# Sticking probability and saturation exposure from two pulse lengths

## Problem

TiCl$_4$ pulses on titania at 300 °C alternate with water pulses. Titanium added per cycle and per area, $U$, is read for three TiCl$_4$ pulse lengths $t$ at one partial pressure, $p=$ 0.15 Pa. The readings are made for this exercise and rounded as data are.

| Pulse length (s) | $U$ (nm$^{-2}$) | Use |
|---|---|---|
| 0.1 | 0.83 | inference |
| 0.2 | 1.20 | inference |
| 0.4 | 1.45 | held back as a test |

Standard errors, also set for the exercise:

- each $U$: 0.01 nm$^{-2}$, independent, rounding included;
- pressure: 5 %, one common scale factor for all pulses;
- temperature: 5 K;
- pulse lengths and molecular mass ($m=$ 189.7 amu): taken as free of error.

**Find** the saturated uptake $N$, the initial sticking probability $s$, and the exposure $pt$ that gives coverage $\theta=$ 0.99. Attach standard errors.

## Premises and conventions

- $N$ counts TiCl$_4$ molecules per area at saturation. Each adsorbed molecule leaves one Ti atom in the film, so $U=N\theta$.
- Every TiCl$_4$ pulse starts at $\theta=0$: the water pulse restores all sites.
- Adsorption is irreversible. An impact sticks with probability $s(1-\theta)$ (Langmuir).
- The surface is flat and uniformly exposed. Pulses are rectangular in time.
- The gas is ideal and Maxwellian at the surface temperature $T$.

## Forward model

With number density $p/(k_BT)$, the impact flux is the one-sided average

$$J=\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv=\frac{p}{c},\qquad c=\sqrt{2\pi m k_BT}.$$

Site balance:

$$N\frac{d\theta}{dt}=\frac{sp}{c}(1-\theta).$$

Separate and integrate from $\theta=0$:

$$pt=\frac{N}{s}\,c\,\ln\frac{1}{1-\theta},\qquad U(t)=N\left(1-e^{-spt/(Nc)}\right).$$

## Inversion

Call the two readings $a=U(t_1)$ and $b=U(2t_1)$. Define

$$q=e^{-L},\qquad L=\frac{spt_1}{Nc}.$$

Then $a=N(1-q)$ and $b=N(1-q^2)=a(1+q)$. Hence

$$q=\frac{b}{a}-1,\qquad N=\frac{a}{1-q}=\frac{a^2}{2a-b},\qquad L=\ln\frac{a}{b-a},\qquad s=\frac{NcL}{pt_1}.$$

A solution with $0<q<1$ requires $a<b<2a$. The data meet this, and the solution is unique.

Numbers:

- $q=$ 0.446, $L=$ 0.808
- $N=$ 1.50 nm$^{-2}$
- $c=$ 1.25 × 10⁻²² kg m/s at $T=$ 573.15 K
- $s=$ 0.0101

The two pulses reached coverages $1-q=$ 0.554 and $1-q^2=$ 0.801.

For the target coverage, divide the exposure law by $L=spt_1/(Nc)$:

$$t_\theta=\frac{t_1}{L}\ln\frac{1}{1-\theta}.$$

This gives $t_\theta=$ 0.570 s at the same pressure, or $pt_\theta=$ 0.0855 Pa s.

## How the errors carry through

First order in the errors; $\sigma$ is the standard error of each $U$.

**Uptake.** Differentiate $N=a^2/(2a-b)$, then insert $b=a(1+q)$:

$$\frac{\partial N}{\partial a}=-\frac{2q}{(1-q)^2},\qquad \frac{\partial N}{\partial b}=\frac{1}{(1-q)^2},\qquad \sigma_N=\sigma\,\frac{\sqrt{1+4q^2}}{(1-q)^2}.$$

**Rate exponent.** From $L=\ln a-\ln(b-a)$:

$$\frac{\partial L}{\partial a}=\frac{1+q}{aq},\qquad \frac{\partial L}{\partial b}=-\frac{1}{aq},\qquad \sigma_L=\frac{\sigma}{aq}\sqrt{1+(1+q)^2}.$$

**Sticking probability.** $N$ and $L$ come from the same two readings, so their errors are correlated:

$$\mathrm{cov}(N,L)=-\sigma^2\,\frac{1+2q(1+q)}{aq(1-q)^2}<0.$$

An error that raises $N$ tends to lower $L$, and the product $NL$ in $s$ gains from the cancellation. Differentiate $\ln s$ directly by the readings:

$$A=a\frac{\partial\ln s}{\partial a}=\frac{1+q}{qL}-\frac{2q}{1-q},\qquad B=a\frac{\partial\ln s}{\partial b}=\frac{1}{1-q}-\frac{1}{qL}.$$

Since $s\propto\sqrt{T}/p$, pressure and temperature add their own terms:

$$\left(\frac{\sigma_s}{s}\right)^2=\frac{\sigma^2}{a^2}(A^2+B^2)+\left(\frac{\sigma_p}{p}\right)^2+\left(\frac{\sigma_T}{2T}\right)^2.$$

| Source | Contribution to $\sigma_s/s$ (%) |
|---|---|
| readings of $U$ | 3.1 |
| pressure scale | 5 |
| temperature | 0.44 |
| total | 5.9 |

Adding the relative errors of $N$ and $L$ in quadrature, as if independent, would give 6.6 % for the first row: too large. The pressure scale is the largest of the three sources, so better uptake readings alone cannot bring $\sigma_s/s$ below 5 %.

**Pulse length and exposure.** At fixed target $\theta$, $t_\theta\propto 1/L$. Therefore

$$\frac{\sigma_{t_\theta}}{t_\theta}=\frac{\sigma_L}{L},\qquad \left(\frac{\sigma_{pt_\theta}}{pt_\theta}\right)^2=\left(\frac{\sigma_L}{L}\right)^2+\left(\frac{\sigma_p}{p}\right)^2.$$

The pulse length contains neither $m$ nor $T$ nor the pressure scale. With pressure and temperature kept at their settings, a miscalibrated gauge leaves $t_\theta$ unchanged. It shifts the exposure quoted in Pa s.

## Test with the third reading

At $4t_1$ the model predicts

$$P=N(1-q^4)=b(1+q^2).$$

With $q=b/a-1$,

$$\frac{\partial P}{\partial a}=-2q(1+q)^2,\qquad \frac{\partial P}{\partial b}=1+2q+3q^2.$$

The third reading has its own independent error, so the difference $U(4t_1)-P$ has variance

$$\sigma_\Delta^2=\sigma^2\left[1+4q^2(1+q)^4+(1+2q+3q^2)^2\right].$$

- Predicted: 1.44 nm$^{-2}$. Read: 1.45 nm$^{-2}$.
- Difference: 0.012 nm$^{-2}$, with $\sigma_\Delta=$ 0.033 nm$^{-2}$.

The difference is smaller than one standard error. The third reading gives no ground to reject the Langmuir form.

## Choosing the pulse lengths

Put $a=N(1-q)$ into $\sigma_L/L$:

$$\frac{\sigma_L}{L}=\frac{\sigma}{N}\,\frac{\sqrt{1+(1+q)^2}}{q(1-q)\ln(1/q)}.$$

At fixed $\sigma/N$ this diverges at both ends:

- $q\to1$: both pulses are far from saturation, and $b\to2a$. The data show a slope but no plateau.
- $q\to0$: both pulses saturate, and $b\to a$. The data show a plateau but no rate.

The inference needs a first pulse that leaves a substantial part of the sites empty and a second that visibly bends the curve.

The relative standard error $\sigma_L/L$ is plotted against the fraction $q$ of sites left empty by the first pulse, with $\sigma/N$ held at 0.67 %. It rises towards both ends, with a broad minimum between them. The readings used here, at $q=$ 0.446, lie on the high-$q$ side of that minimum, so a somewhat longer first pulse, with the second still twice as long, would determine $L$ more precisely.

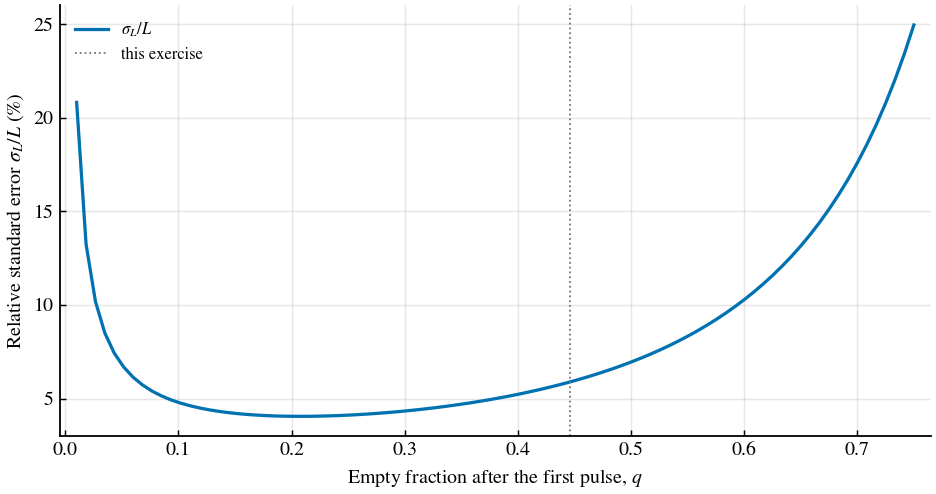

## Answer

| Quantity | Value | Standard error |
|---|---|---|
| $N$ (nm$^{-2}$) | 1.50 | 0.04 |
| $s$ | 0.0101 | 0.0006 |
| $t_\theta$ (s), same pressure setting | 0.57 | 0.03 |
| $pt_\theta$ (Pa s) | 0.086 | 0.007 |

The last two rows refer to $\theta=$ 0.99. All values follow from the exercise data under the premises listed above.